Dear colleague,

The resistivity of your MoSi₂ ceramic can be bracketed without knowing the sizes or shapes of its grains, as the following worked problem shows.

## Problem

MoSi₂ has the tetragonal C11$_b$ structure, with compiled lattice constants $a$ = 3.20519 Å and $c$ = 7.84461 Å (listed by Pavlosiuk 2022). Let $r_c$ be the resistivity of a grain along its fourfold axis and $r_a$ the resistivity across it. I assume the model values $r_a$ = 18 µΩ cm and $r_c$ = 12 µΩ cm, so the numerical results belong to this model and not to the real compound.

Your bar lies along $x$, with length $L$ = 20 mm and cross-section $A$ = 4 mm². Its sides are insulated, and its end faces carry equipotential electrodes without contact resistance. The premises are:

- The bar is dense and single-phase, at uniform temperature and in zero magnetic field.
- Each grain obeys the local Ohm's law $\mathbf E=\hat r\,\mathbf j$, with $\hat r$ symmetric and positive definite.
- Grain boundaries do not scatter: the potential and the normal current density are continuous across them.
- The fourfold axes, weighted by grain volume, are distributed uniformly over all directions.

**(a)** Derive bounds on $\rho=RA/L$, where $R=U/I$ is the ratio of voltage to current.

**(b)** Evaluate them, and find the allowed voltages at $I$ = 1 A.

**(c)** Suppose you read $U$ = 1.00 mV at this current. Could a preferred orientation of the grains explain it?

## Solution

### (a) The bounds

**One grain.** Invariance under a quarter turn about the fourfold axis makes the symmetric tensor $\hat r$ diagonal in the crystal frame, with entries $r_a,r_a,r_c$. With $\mathbf n$ the unit vector along that axis, $\hat r$ and its inverse $\hat\sigma$ are

$$\hat r=r_a\hat 1+(r_c-r_a)\,\mathbf n\mathbf n^{T},\qquad \hat\sigma=\frac{\hat 1}{r_a}+\left(\frac1{r_c}-\frac1{r_a}\right)\mathbf n\mathbf n^{T}.$$

Let $\theta$ be the angle between $\mathbf n$ and $x$, let angle brackets denote volume averages, and put $f=\langle\cos^2\theta\rangle$. Then

$$\langle r_{xx}\rangle=(1-f)\,r_a+f\,r_c,\qquad \langle\sigma_{xx}\rangle=\frac{1-f}{r_a}+\frac{f}{r_c}.$$

**An identity.** Take any continuous potential $\psi$ equal to $\psi_0$ at $x=0$ and to zero at $x=L$. Take any divergence-free current density $\mathbf k$ that has a continuous normal component, does not cross the sides, and carries a total current $K$ along $+x$. The divergence theorem gives

$$\int(-\nabla\psi)\cdot\mathbf k\,dV=-\oint\psi\,\mathbf k\cdot d\mathbf S=\psi_0K,\tag{1}$$

since the contributions from the two faces of each grain boundary cancel. For the true fields, (1) is the dissipated power, $UI=I^2R=U^2/R$.

**Upper bound.** Write the uniform current density $\mathbf j_0=(I/A)\,\mathbf e_x$ as $\mathbf j+\delta\mathbf j$, where $\mathbf j$ is the true one. Because $\hat r$ is symmetric,

$$\int\mathbf j_0\cdot\hat r\,\mathbf j_0\,dV=I^2R+2\int\mathbf E\cdot\delta\mathbf j\,dV+\int\delta\mathbf j\cdot\hat r\,\delta\mathbf j\,dV.$$

The middle term vanishes by (1), as $\delta\mathbf j$ carries no net current, and the last term is non-negative. The left side equals $I^2L\langle r_{xx}\rangle/A$. Hence $\rho\le\langle r_{xx}\rangle$.

**Lower bound.** Write the uniform field $\mathbf E_0=(U/L)\,\mathbf e_x$ as $\mathbf E+\delta\mathbf E$. Then

$$\int\mathbf E_0\cdot\hat\sigma\,\mathbf E_0\,dV=\frac{U^2}{R}+2\int\delta\mathbf E\cdot\mathbf j\,dV+\int\delta\mathbf E\cdot\hat\sigma\,\delta\mathbf E\,dV.$$

The potential of $\delta\mathbf E$ is zero on both electrodes, so (1) again removes the middle term, and the last is non-negative. The left side equals $U^2A\langle\sigma_{xx}\rangle/L$. Hence $1/\rho\le\langle\sigma_{xx}\rangle$.

Neither argument used the distribution of orientations, so for any texture

$$\left(\frac{1-f}{r_a}+\frac{f}{r_c}\right)^{-1}\le\rho\le(1-f)\,r_a+f\,r_c.\tag{2}$$

**Random grains.** A uniform distribution of axes gives

$$f=\frac12\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=\frac13,$$

and (2) becomes

$$\boxed{\;\rho_-=\frac{3}{2/r_a+1/r_c}\;\le\;\rho\;\le\;\frac{2r_a+r_c}{3}=\rho_+\;}$$

The relative width of this interval is

$$\frac{\rho_+}{\rho_-}-1=\frac{5+2r_a/r_c+2r_c/r_a}{9}-1=\frac{2\,(r_a-r_c)^2}{9\,r_ar_c}.\tag{3}$$

It is of second order in the difference $r_a-r_c$ and vanishes for isotropic grains.

### (b) The numbers

The assumed resistivities give

$$\rho_-=\frac{3}{2/(18\ \mu\Omega\,\mathrm{cm})+1/(12\ \mu\Omega\,\mathrm{cm})}=15.4\ \mu\Omega\,\mathrm{cm},$$

$$\rho_+=\frac{2\times18\ \mu\Omega\,\mathrm{cm}+12\ \mu\Omega\,\mathrm{cm}}{3}=16.0\ \mu\Omega\,\mathrm{cm}.$$

By (3), an anisotropy $r_a/r_c$ = 1.5 leaves an interval of relative width 3.7 %.

The geometric factor of your bar is $L/A$ = 50.0 cm⁻¹. At 1 A, the voltage $U=I\rho L/A$ therefore lies between **0.771 mV and 0.800 mV**.

### (c) Your reading

The supposed voltage corresponds to

$$\rho=\frac{U}{I\,(L/A)}=\frac{1.00\ \mathrm{mV}}{1\ \mathrm{A}\times50.0\ \mathrm{cm}^{-1}}=20.0\ \mu\Omega\,\mathrm{cm},$$

which exceeds $\rho_+$ by 25 %. No arrangement of randomly oriented model grains produces it.

To allow for texture, return to (2). Since $0\le f\le1$ and $r_c<r_a$, the upper bound is largest at $f=0$, where every fourfold axis is perpendicular to the bar. Thus $\rho\le r_a$, or $U\le$ 0.900 mV, for every texture. Your reading exceeds this limit by 2.0 µΩ cm in resistivity, so **preferred orientation cannot explain it**. For a bar with that reading, at least one other premise must fail, such as full density, boundaries without scattering, contacts without resistance, or the assumed values of $r_a$ and $r_c$.

The allowed resistivities form a narrow band that falls from $r_a$ at $f=0$ to $r_c$ at $f=1$ and stays below your reading of 20.0 µΩ cm for every texture. Its edges are the two bounds (2), plotted against $f$ for the assumed $r_a$ = 18 µΩ cm and $r_c$ = 12 µΩ cm. The vertical line at $f=1/3$ marks random grains and crosses the edges at $\rho_-$ and $\rho_+$.

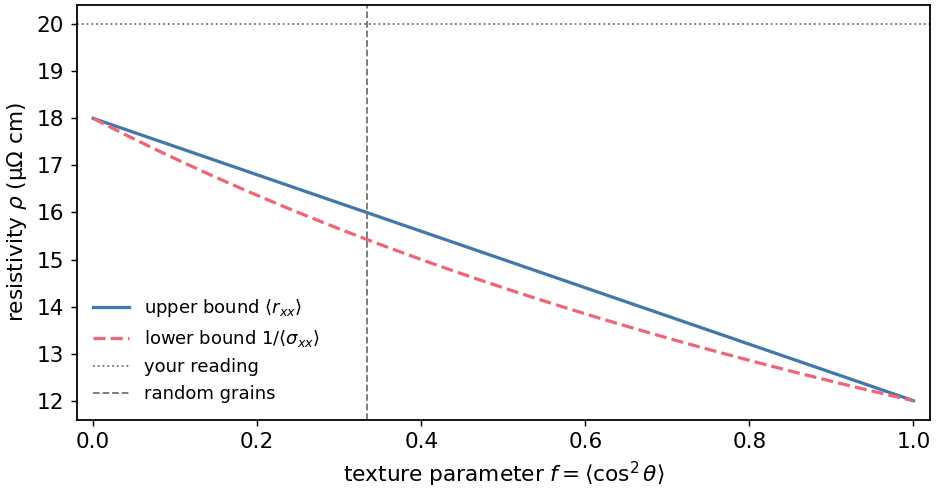

